# Kramers suppression of electric driving in an acceptor doublet

**Student:** Spin–orbit coupling ties a hole's spin to its orbit, and an electric field moves the orbit. Without a magnetic field, why can't I drive the lowest doublet of a boron acceptor in silicon directly, at first order in the driving field?

**Lecturer:** Because of time reversal. The operator $T$ is antiunitary, $\langle T\phi|T\psi\rangle=\langle\psi|\phi\rangle$, and $T^2=-1$ for one carrier of half-integer spin. At $B=0$ it commutes with the Hamiltonian, so an eigenstate $\psi$ and its partner $T\psi$ have the same energy. Let $V$ be Hermitian and commute with $T$, as an electrostatic potential does. Then

$$\langle T\psi|V\psi\rangle=\langle TV\psi|T^2\psi\rangle=-\langle VT\psi|\psi\rangle=-\langle T\psi|V\psi\rangle .$$

Also $\langle T\psi|VT\psi\rangle=\langle T\psi|TV\psi\rangle=\langle V\psi|\psi\rangle$. Hence

$$\langle T\psi|V|\psi\rangle=0,\qquad \langle T\psi|V|T\psi\rangle=\langle\psi|V|\psi\rangle . \tag{1}$$

Taking $V=1$ shows that the partners are orthogonal. Within this Kramers doublet, $V$ is a multiple of the identity, whatever the strength of the spin–orbit coupling.

**Student:** Then I keep those two states and add a Zeeman term, and $V$ is still a multiple of the identity. You have ruled out electric driving at every field.

**Lecturer:** In a space of two states, with $V$ independent of $B$, yes. The magnetic field has to admix other states before we restrict to the lowest pair. Those states also come in pairs, so the smallest model has four.

We model the acceptor as one hole with angular momentum $J=3/2$, in units of $\hbar$. We assume that an electric field $\boldsymbol{\mathcal E}$ couples as $p\sum_i\mathcal E_iQ_i$, with a dipole moment $p$ and

$$Q_x=\frac{J_yJ_z+J_zJ_y}{\sqrt3},$$

and cyclically for $Q_y$ and $Q_z$. Since $T$ reverses $\mathbf J$, each $Q_i$ commutes with $T$. Add a strain splitting $\Delta>0$, a static electric field $\mathcal E_0$ along $z$ and a magnetic field $B$ along $z$. The hole's energy is

$$H=\frac\Delta2\left(J_z^2-\frac54\right)+\lambda Q_z+bJ_z,\qquad \lambda=p\mathcal E_0,\quad b=g\mu_BB,$$

where $g$ is the quartet's g-factor and $\mu_B$ the Bohr magneton. We take $\lambda\ge0$ and $0\le b<\Delta/2$. The drive is $p\mathcal E_1Q_x\cos\omega t$.

**Student:** That is a four-by-four problem. Won't you need perturbation theory anyway?

**Lecturer:** It splits. From the $J_z$ eigenstates $|m\rangle$ with Condon–Shortley phases, form the basis $e_1=|{-\tfrac12}\rangle$, $e_2=-i|\tfrac32\rangle$, $e_3=|\tfrac12\rangle$, $e_4=i|{-\tfrac32}\rangle$. Then

$$H=\begin{pmatrix}-\frac{\Delta+b}{2}&\lambda&0&0\\ \lambda&\frac{\Delta+3b}{2}&0&0\\ 0&0&-\frac{\Delta-b}{2}&\lambda\\ 0&0&\lambda&\frac{\Delta-3b}{2}\end{pmatrix},\qquad Q_x=\begin{pmatrix}0&0&0&-1\\0&0&1&0\\0&1&0&0\\-1&0&0&0\end{pmatrix}.$$

Define

$$R_\pm=\sqrt{(\Delta/2\pm b)^2+\lambda^2},\qquad \theta_\pm=\frac12\arctan\frac{\lambda}{\Delta/2\pm b}.$$

The lower state of each block and its energy are

$$|{\downarrow}\rangle=\cos\theta_+\,e_1-\sin\theta_+\,e_2,\qquad \varepsilon_\downarrow=\frac b2-R_+,$$

$$|{\uparrow}\rangle=\cos\theta_-\,e_3-\sin\theta_-\,e_4,\qquad \varepsilon_\uparrow=-\frac b2-R_- .$$

These form our doublet, with Larmor frequency $f_L$ given by $hf_L=|R_+-R_--b|$.

At $b=0$ both angles equal a common $\theta$, and both roots equal $R=\sqrt{\Delta^2/4+\lambda^2}$, so $\sin2\theta=\lambda/R$. The convention $T|m\rangle=(-1)^{3/2-m}|{-m}\rangle$ gives $Te_1=e_3$ and $Te_2=e_4$. At zero field, therefore, $T|{\downarrow}\rangle=|{\uparrow}\rangle$.

**Student:** But $Q_x$ connects $e_1$ to $e_4$ and $e_2$ to $e_3$. For $\lambda>0$ all four are present in the doublet, even at zero field. I see two routes from down to up.

**Lecturer:** Add their amplitudes:

$$M\equiv\langle{\uparrow}|Q_x|{\downarrow}\rangle=\sin\theta_-\cos\theta_+-\cos\theta_-\sin\theta_+=\sin(\theta_--\theta_+).$$

At $b=0$ they cancel. The magnetic field changes the diagonal spacings of the two blocks to $\Delta\pm2b$, so the blocks mix unequally and a remainder survives. The subtraction formula for the tangent gives $\tan[2(\theta_--\theta_+)]=2\lambda b/(R^2-b^2)$, and so

$$M=\sin\left(\frac12\arctan\frac{2\lambda b}{R^2-b^2}\right)=\frac{\lambda b}{R^2}\left[1+\left(1-\frac{3\lambda^2}{2R^2}\right)\frac{b^2}{R^2}+O(b^4)\right]. \tag{2}$$

**Student:** Perhaps you chose a convenient direction for the drive.

**Lecturer:** Try the other two. $Q_y$ has the element $\langle{\uparrow}|Q_y|{\downarrow}\rangle=-iM$ and, like $Q_x$, zero diagonal elements. $Q_z$ does not connect the blocks. Its diagonal elements are $-\lambda/R_+$ for $|{\downarrow}\rangle$ and $-\lambda/R_-$ for $|{\uparrow}\rangle$, and they coincide at $b=0$. Both parts of (1) thus hold for every direction.

**Student:** And how fast does the hole flip?

**Lecturer:** Drive at $\omega=2\pi f_L$. Assume that $p\mathcal E_1$ is small compared with the detunings of transitions to the upper pair and that $\mathcal E_1\ll\mathcal E_0$, and keep the doublet alone. Assume also that the Rabi frequency obeys $f_R\ll f_L$, and make the rotating-wave approximation. The cosine then supplies a resonant coupling $p\mathcal E_1M/2$, and the flip probability is $\sin^2(\pi f_Rt)$, with

$$f_R=\frac{p\mathcal E_1M}{h}=\frac{p^2\mathcal E_0\mathcal E_1\,g\mu_B}{hR^2}\,B+O(B^3). \tag{3}$$

For numbers, take the assumed values $\Delta=$ 0.2 meV, $g=$ 1, $p=$ 0.3 debye, $\mathcal E_0=$ 50 kV/cm and $\mathcal E_1=$ 100 V/cm. The results belong to this model, not to measured boron acceptors. We get $\lambda=$ 0.0312 meV and a zero-field gap between the doublets of $2R=$ 0.210 meV.

| $B$ (T) | $f_L$ (GHz) | $f_R$ from the closed form (MHz) | Linear term of (3) (MHz) |
|---|---|---|---|
| 0 | 0 | 0 | 0 |
| 0.01 | 0.127 | 0.0249 | 0.0249 |
| 0.1 | 1.27 | 0.249 | 0.249 |
| 0.5 | 6.31 | 1.33 | 1.24 |
| 1 | 12.2 | 3.32 | 2.49 |

At 0.1 T the linear term is within one percent of the closed form. At 1 T, where $b/R=$ 0.553, the closed form is larger by a factor of 1.33.

The Rabi frequency vanishes at $B=0$, rises along a straight line, and bends above that line as $b$ becomes comparable with $R$. The plot compares the closed form $p\mathcal E_1M/h$ with the linear term of (3), at fixed $\Delta=$ 0.2 meV, $g=$ 1, $p=$ 0.3 debye, $\mathcal E_0=$ 50 kV/cm and $\mathcal E_1=$ 100 V/cm.

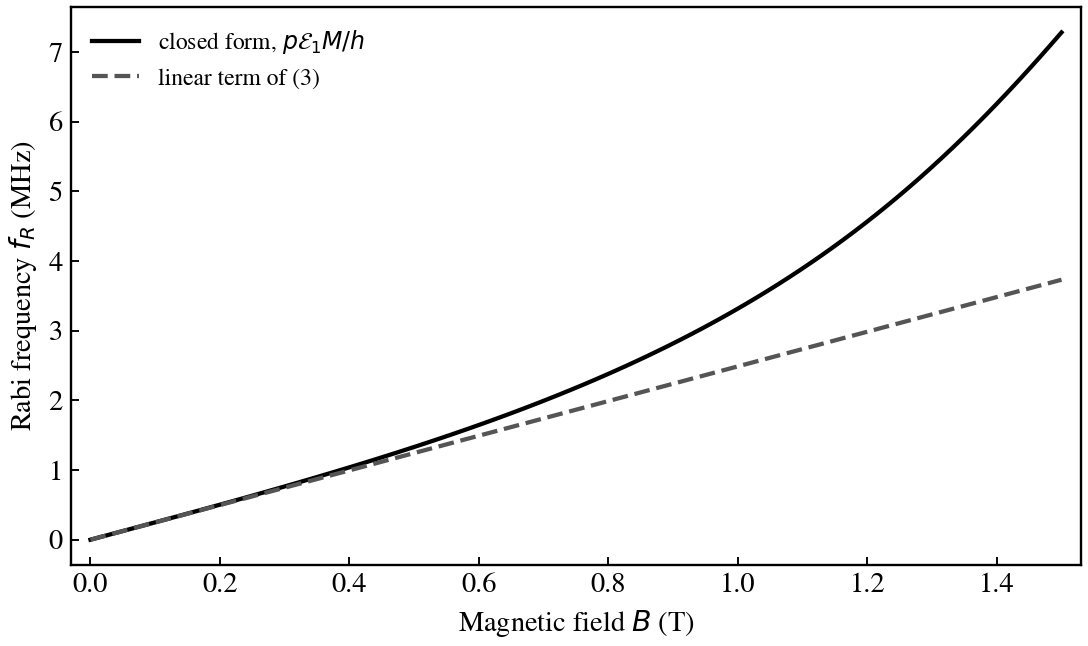

**Student:** But $f_L$ vanishes with $B$ too. Doesn't your condition $f_R\ll f_L$ fail in the very limit we care about?

**Lecturer:** To first order, $hf_L=b\,|\Delta/R-1|$. For $R\ne\Delta$ the field cancels from the ratio:

$$\lim_{B\to0}\frac{f_R}{f_L}=\frac{p\mathcal E_1\lambda}{R\,|\Delta-R|}.$$

With our parameters this is 1.95 × 10⁻⁴, so the condition survives the limit.

**Student:** Then I stay at $B=0$ and drive hard, going through the upper pair.

**Lecturer:** At zero field the upper states, of energy $+R$, are

$$|{\downarrow'}\rangle=\sin\theta\,e_1+\cos\theta\,e_2,\qquad |{\uparrow'}\rangle=\sin\theta\,e_3+\cos\theta\,e_4 .$$

Our matrix gives $Q_x|{\downarrow}\rangle=-|{\uparrow'}\rangle$ and $Q_x|{\uparrow}\rangle=|{\downarrow'}\rangle$, and $Q_x^2=1$. Both $H$ and the drive therefore map the plane spanned by $|{\downarrow}\rangle$ and $|{\uparrow'}\rangle$ into itself. In this model, no amplitude or waveform along $x$ takes $|{\downarrow}\rangle$ to $|{\uparrow}\rangle$.

**Student:** How much of the linear law carries over to a quantum dot with many levels?

**Lecturer:** Take any Kramers doublet of energy $\varepsilon_0$ that is separated from the other levels by a gap and split at first order by a Zeeman operator $Z\propto B$. Choose its two states to diagonalise $Z$ within the doublet, and expand them in $B$. By (1), the zeroth-order element of $V$ vanishes, and rotations within the doublet contribute nothing. What remains is

$$\langle{\uparrow}|V|{\downarrow}\rangle=\sum_n\frac{V_{\uparrow n}Z_{n\downarrow}+Z_{\uparrow n}V_{n\downarrow}}{\varepsilon_0-\varepsilon_n}+O(B^2), \tag{4}$$

where the elements on the right use zero-field states and $n$ runs over the states outside the doublet.

To compare with the model, put $V=Q_x$ and $Z=bJ_z$. For $n={\downarrow'}$ we have $V_{\uparrow n}=1$ and $Z_{n\downarrow}=-b\sin2\theta$. For $n={\uparrow'}$ we have $Z_{\uparrow n}=b\sin2\theta$ and $V_{n\downarrow}=-1$. Both denominators are $-2R$, so the sum is $b\sin2\theta/R=\lambda b/R^2$, the leading term of (2).

**Student:** So time reversal guarantees a Rabi frequency proportional to $B$?

**Lecturer:** It removes the constant term, but it does not guarantee a linear one. Switch off $\mathcal E_0$ in our model, and (2) gives $M=0$ throughout our range of $B$. For an isolated doublet of one hole or one electron under weak resonant electric driving, the Rabi frequency vanishes at least linearly as $B\to0$. It starts linearly when the sum in (4) is nonzero.